\section*{Cap-controlled electromigration drift in a bamboo line}

\subsection*{Statement}

In a bamboo line whose atoms travel along the top cap interface and along no other path, electromigration produces the mean drift speed
\begin{equation}\label{eq:v}
v=\frac{\delta}{H}\,\frac{D_i}{k_BT}\,Ze\rho j .
\end{equation}
A void that fills the section of the line grows at this speed and reaches a critical length $L_c$ after the time
\begin{equation}\label{eq:t}
t_f=\frac{L_c}{v}=\frac{L_c\,H\,k_BT}{\delta\,D_i\,Ze\rho j}.
\end{equation}
Here $H$ is the height of the line, $\delta$ the thickness of the interface layer, $D_i$ the diffusivity of the metal atoms in that layer, $T$ the temperature, $k_B$ Boltzmann's constant, $e$ the elementary charge and $\rho$ the resistivity. The symbols $j$ and $Z$ denote the magnitudes of the current density and of the effective charge number. The line width $w$ appears in neither formula. At fixed $L_c$, $\delta$, $Z$, $\rho$ and $T$ the void-growth lifetime scales as
\begin{equation}\label{eq:scale}
t_f\propto\frac{H}{D_i\,j}.
\end{equation}

These results hold under five premises.
\begin{enumerate}
\item \emph{Geometry.} The line has a rectangular section, $0<y<w$ and $0<z<H$. The $x$ axis points along the electron flow, from the cathode end at $x=0$. The interface layer is the top slice of the metal, $H-\delta<z<H$, and has the same volume per atom $\Omega$ as the rest.
\item \emph{Path.} Each grain boundary crosses the whole section at right angles to $x$ and so offers no path along the line; this is the bamboo structure. The diffusivity along $x$ is $D_i$ in the interface layer and zero in the grains, at the bottom and at the side walls.
\item \emph{Force.} In the intact metal $j$, $\rho$ and $T$ are uniform and constant in time. Each atom feels the force $f=Ze\rho j$ in the direction $+x$ and responds linearly to it. The model takes its drift speed to be given by the Nernst--Einstein relation $u=Df/k_BT$, where $D$ is the local diffusivity along $x$. The anode end takes up the arriving atoms without building stress, and no gradient of stress or composition acts.
\item \emph{Void.} No atoms enter at the cathode end. A void starts there at $t=0$ with zero length, fills the section and keeps a flat front, from which atoms pass to the cap without delay. A conducting liner carries the current past the void. The line fails when the void length reaches $L_c$.
\item \emph{Comparison.} Lines of different width are compared at equal $H$, $\delta$, $D_i$, $Z$, $\rho$, $j$, $T$ and $L_c$, unless a change is stated. In a Cu--Mn line the manganese enters through the values of $\delta$, $D_i$, $Z$ and $\rho$, which are constant along the line and in time.
\end{enumerate}

\subsection*{A wrong attempt}

\textbf{The argument of this section is wrong, and so is its conclusion.} Its equations carry the letter W. It sets out to transfer the lifetime of a reference line, of width $w_0$ and section $A_0=w_0H$, to a line of another width $w$ at the same current density.

The force $f$ drives through the interface layer a flux, in atoms per unit area and time, of
\begin{equation}\label{eq:W1}
J=\frac{1}{\Omega}\,\frac{D_i}{k_BT}\,Ze\rho j .\tag{W1}
\end{equation}
The layer presents the area $\delta w$ to this flux, so the number of atoms carried off per unit time is
\begin{equation}\label{eq:W2}
\dot N=J\,\delta\,w .\tag{W2}
\end{equation}
A wider cap thus removes more atoms. The attempt converts the removed volume into a speed $v_W$ of the void front with the section known from the reference line:
\begin{equation}\label{eq:W3}
\Omega\dot N=A_0\,v_W .\tag{W3}
\end{equation}
The speed and the lifetime $t_W=L_c/v_W$ then come out as
\begin{equation}\label{eq:W4}
v_W=\frac{\delta\,w}{w_0H}\,\frac{D_i}{k_BT}\,Ze\rho j ,\qquad
t_W=\frac{w_0}{w}\,\frac{L_c\,H\,k_BT}{\delta\,D_i\,Ze\rho j}.\tag{W4}
\end{equation}
The wrong conclusion is that the drift speed is proportional to the width, so that halving the width at fixed current density doubles the lifetime.

\subsection*{The symptom}

Equation~\eqref{eq:W4} has the right dimensions, and at $w=w_0$ it coincides with Eqs.~\eqref{eq:v} and~\eqref{eq:t}. Neither a check of units nor a check on the reference line exposes it. A subdivision of the line does.

Divide the line in thought, by planes of constant $y$, into $m$ parallel strips of width $w/m$. The electric current and the atomic flux both point along $x$, so nothing crosses these planes and the division changes no motion. Each strip has the same height, interface layer and current density as the whole line, and no atoms travel along its sides. Each strip is therefore itself a line that meets the premises, and its void front is a part of the front of the whole line. A valid formula for the speed must consequently obey
\begin{equation}\label{eq:split}
v(w/m)=v(w).
\end{equation}
The attempt gives instead
\begin{equation}\label{eq:splitW}
v_W(w/m)=\frac{v_W(w)}{m}.
\end{equation}
It assigns two different speeds to the same front, according to whether the line is described as one piece or as $m$ strips.

A count of atoms shows what has been violated. In a time $t$ a front moving at $v_W$ empties the volume $wHv_Wt$, while the cap carries off $\dot Nt$ atoms. The ratio of the atoms missing from the void to the atoms transported is
\begin{equation}\label{eq:count}
\frac{wHv_Wt/\Omega}{\dot N\,t}=\frac{w}{w_0}.
\end{equation}
Conservation of atoms requires this ratio to be 1. For $w<w_0$ the attempt sends more atoms down the line than the void has given up, and for $w>w_0$ it lets atoms vanish from the void that the cap has not carried away.

\subsection*{The faulty line}

Equations~\eqref{eq:W1} and~\eqref{eq:W2} are correct: the atom current does grow in proportion to the width. The fault lies in Eq.~\eqref{eq:W3}, which holds the section at $A_0$ while the flux area follows $w$. The front that supplies the atoms has the area $wH$ of the line under study, and the equation must read
\begin{equation}\label{eq:mend}
\Omega\dot N=wH\,v .
\end{equation}
The speed is thus proportional to the ratio of two areas, and each of them is proportional to $w$. Since $J$ contains no width,
\begin{equation}\label{eq:log}
\frac{\partial\ln v}{\partial\ln w}
=\frac{\partial\ln(\delta w)}{\partial\ln w}-\frac{\partial\ln(wH)}{\partial\ln w}
=1-1=0 .
\end{equation}
The attempt keeps the first term and drops the second, which leaves the spurious exponent 1.

The same fault fixes the meaning of $t_W$. Equations~\eqref{eq:W2} and~\eqref{eq:W4} give $\Omega\dot N\,t_W=w_0HL_c$, so $t_W$ is the time needed to remove the critical void \emph{volume of the reference line}. In a line of width $w$ that volume is a void of length $L_cw_0/w$, whereas failure was defined by the length $L_c$.

\subsection*{The mended derivation}

\paragraph{Local drift.}
By premise 2 the diffusivity along $x$ is $D_i$ in the interface layer and zero below it. The Nernst--Einstein relation of premise 3 then gives the local drift speed
\begin{equation}\label{eq:u}
u(z)=
\begin{cases}
u_i=\dfrac{D_i}{k_BT}\,Ze\rho j, & H-\delta<z<H,\\[2ex]
0, & 0<z<H-\delta .
\end{cases}
\end{equation}

\paragraph{Atom current.}
The density of atoms is uniform and equal to $1/\Omega$, so the flux is $u(z)/\Omega$. Its integral over a section of the intact line is
\begin{equation}\label{eq:N}
\dot N=\int_0^w\!dy\int_0^H\!dz\,\frac{u(z)}{\Omega}=\frac{\delta\,w\,u_i}{\Omega}.
\end{equation}
This current is the same at every $x$ in the intact line, so atoms neither gather nor go missing between the void front and the anode end.

\paragraph{Mean drift speed.}
The mean drift speed is the average of $u$ over all atoms of the section, the immobile ones included:
\begin{equation}\label{eq:mean}
v=\frac{1}{wH}\int_0^w\!dy\int_0^H\!dz\,u(z)=\frac{\delta\,w}{wH}\,u_i=\frac{\delta}{H}\,u_i .
\end{equation}
With $u_i$ from Eq.~\eqref{eq:u} this is Eq.~\eqref{eq:v}. The factor $\delta/H$ is the fraction of the atoms that lie in the conducting layer. It is the same for the whole line and for each of its strips, so the condition~\eqref{eq:split} is met.

\paragraph{Void growth.}
Let $\ell(t)$ be the void length, and choose a fixed section at $x=X$ in the intact metal, with $X>L_c$. The metal between the void front and this section contains $wH(X-\ell)/\Omega$ atoms. None enter from the cathode, and $\dot N$ leave per unit time through the section at $X$. Conservation of atoms gives
\begin{equation}\label{eq:balance}
\frac{d}{dt}\,\frac{wH(X-\ell)}{\Omega}=-\dot N ,
\qquad\text{hence}\qquad
\frac{d\ell}{dt}=\frac{\Omega\dot N}{wH}=\frac{\delta}{H}\,u_i=v .
\end{equation}
The front moves at the mean drift speed, which proves Eq.~\eqref{eq:mend}. Both $w$ and $\Omega$ have cancelled.

\paragraph{Lifetime.}
The speed is constant and the void starts with zero length, so
\begin{equation}\label{eq:life}
t_f=\int_0^{L_c}\frac{d\ell}{v}=\frac{L_c\,H}{\delta\,u_i}
=\frac{L_c\,H\,k_BT}{\delta\,D_i\,Ze\rho j}.
\end{equation}
This proves Eq.~\eqref{eq:t} and with it the scaling~\eqref{eq:scale}. A wider line must lose more atoms before it fails, and its cap removes them faster by the same factor. A taller line must also lose more atoms, but its cap is no larger, and so $H$ remains in the lifetime.

\paragraph{Fixed current in place of fixed current density.}
If the current $I=jwH$ in the intact metal is held fixed while the width is varied, the width enters through $j$:
\begin{equation}\label{eq:current}
v=\frac{\delta\,D_i\,Ze\rho I}{wH^2k_BT},\qquad
t_f=\frac{L_c\,wH^2k_BT}{\delta\,D_i\,Ze\rho I}.
\end{equation}
Halving the width at fixed current halves the lifetime. The same substitution in Eq.~\eqref{eq:W4} removes $w$ from $v_W$ and $t_W$. The attempt therefore predicts a gain from narrowing at fixed $j$, where there is none, and misses the loss from narrowing at fixed $I$.

\subsection*{Size of the error in a Cu--Mn line}

Consider a model Cu--Mn line with a manganese-rich cap interface at $350\,^{\circ}\mathrm{C}$, that is $T=623.15\,\mathrm{K}$. Its height is $H=80\,\mathrm{nm}$, its width is $w=25\,\mathrm{nm}$, and it carries $j=2 \times 10^{6}\,\mathrm{A/cm^2}$. The reference line has the width $w_0=100\,\mathrm{nm}$. The following parameters are assumed: an interface thickness $\delta=0.5\,\mathrm{nm}$, an interface diffusivity $D_i=10^{-15}\,\mathrm{m^2/s}$ and a resistivity $\rho=5 \times 10^{-8}\,\Omega\,\mathrm{m}$ at this temperature, an effective charge number $Z=1$, a volume per atom of $0.012\,\mathrm{nm^3}$ and a critical void length $L_c=50\,\mathrm{nm}$. The speeds and times below are those of this model.

The thermal energy is $k_BT=53.7\,\mathrm{meV}$ and the force is $f=1000\,\mathrm{eV/m}$. By Eq.~\eqref{eq:u} the atoms of the interface layer drift at $u_i=67.0\,\mathrm{nm/h}$. They make up the fraction $\delta/H=0.00625$ of the section, so that
\begin{equation}\label{eq:numbers}
v=0.419\,\mathrm{nm/h},\qquad t_f=119\,\mathrm{h}.
\end{equation}
A direct count gives the same lifetime: the critical void corresponds to $wHL_c/\Omega=8.33 \times 10^{6}$ atoms, and the cap removes $\dot N=19.4$ atoms per second.

Dividing Eq.~\eqref{eq:W4} by Eqs.~\eqref{eq:v} and~\eqref{eq:t} gives the error of the attempt,
\begin{equation}\label{eq:error}
\frac{v_W}{v}=\frac{w}{w_0},\qquad \frac{t_W}{t_f}=\frac{w_0}{w}.
\end{equation}
These ratios contain neither the temperature nor any of the assumed parameters. The table compares the two calculations for four widths at the same current density.

\begin{center}
\begin{tabular}{cccccc}
\hline
$w$ (nm) & $v$ (nm/h) & $v_W$ (nm/h) & $t_f$ (h) & $t_W$ (h) & $t_W/t_f$\\
 & correct & wrong & correct & wrong & \\
\hline
$25$ & $0.419$ & $0.105$ & $119$ & $477$ & $4$\\
$50$ & $0.419$ & $0.210$ & $119$ & $239$ & $2$\\
$100$ & $0.419$ & $0.419$ & $119$ & $119$ & $1$\\
$200$ & $0.419$ & $0.838$ & $119$ & $59.7$ & $0.500$\\
\hline
\end{tabular}
\end{center}

For the line of width $25\,\mathrm{nm}$ the attempt promises $477\,\mathrm{h}$, while the model line fails after $119\,\mathrm{h}$. The lifetime is overestimated by a factor of $4.0$. For the line of width $200\,\mathrm{nm}$ the error has the opposite sign, and the attempt allows $50\,\%$ of the correct lifetime.

The correct lifetime $t_f$ is compared with the attempt's $t_W$ in the figure, as a function of the width at $j=2 \times 10^{6}\,\mathrm{A/cm^2}$ and with the other parameters as above: $t_f$ stays at $119\,\mathrm{h}$, while $t_W$ falls as $1/w$. The third curve is Eq.~\eqref{eq:current} with the current held at that of the reference line, $I=jw_0H$, where narrowing shortens the lifetime. All three curves meet at $w_0=100\,\mathrm{nm}$, so a check on the reference line cannot reveal the error.

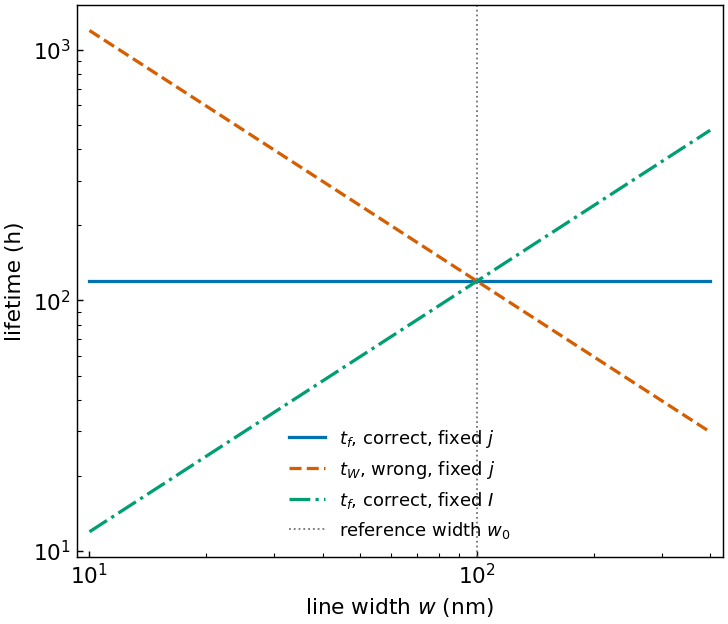

Both lifetimes are proportional to $1/j$. A current-density limit derived from Eq.~\eqref{eq:W4} for a required lifetime is therefore too high by the factor $w_0/w$ in a line narrower than the reference. Operated at that limit, the line of width $25\,\mathrm{nm}$ fails after $25\,\%$ of the required time.

The error can also be expressed as a fictitious improvement of the cap. Take the Arrhenius form $D_i=D_0\exp(-E_a/k_BT)$ with a fixed prefactor $D_0$. By Eq.~\eqref{eq:t}, raising the activation energy $E_a$ by $\Delta E$ multiplies the lifetime by $\exp(\Delta E/k_BT)$. This factor equals the spurious gain in Eq.~\eqref{eq:error} when
\begin{equation}\label{eq:dE}
\Delta E=k_BT\,\ln\frac{w_0}{w}.
\end{equation}
At $350\,^{\circ}\mathrm{C}$ the attempt thus credits the narrow line with the lifetime that would require a manganese-rich interface with an activation energy higher by $74.4\,\mathrm{meV}$, although the narrow line and the reference line have the same interface and the same lifetime.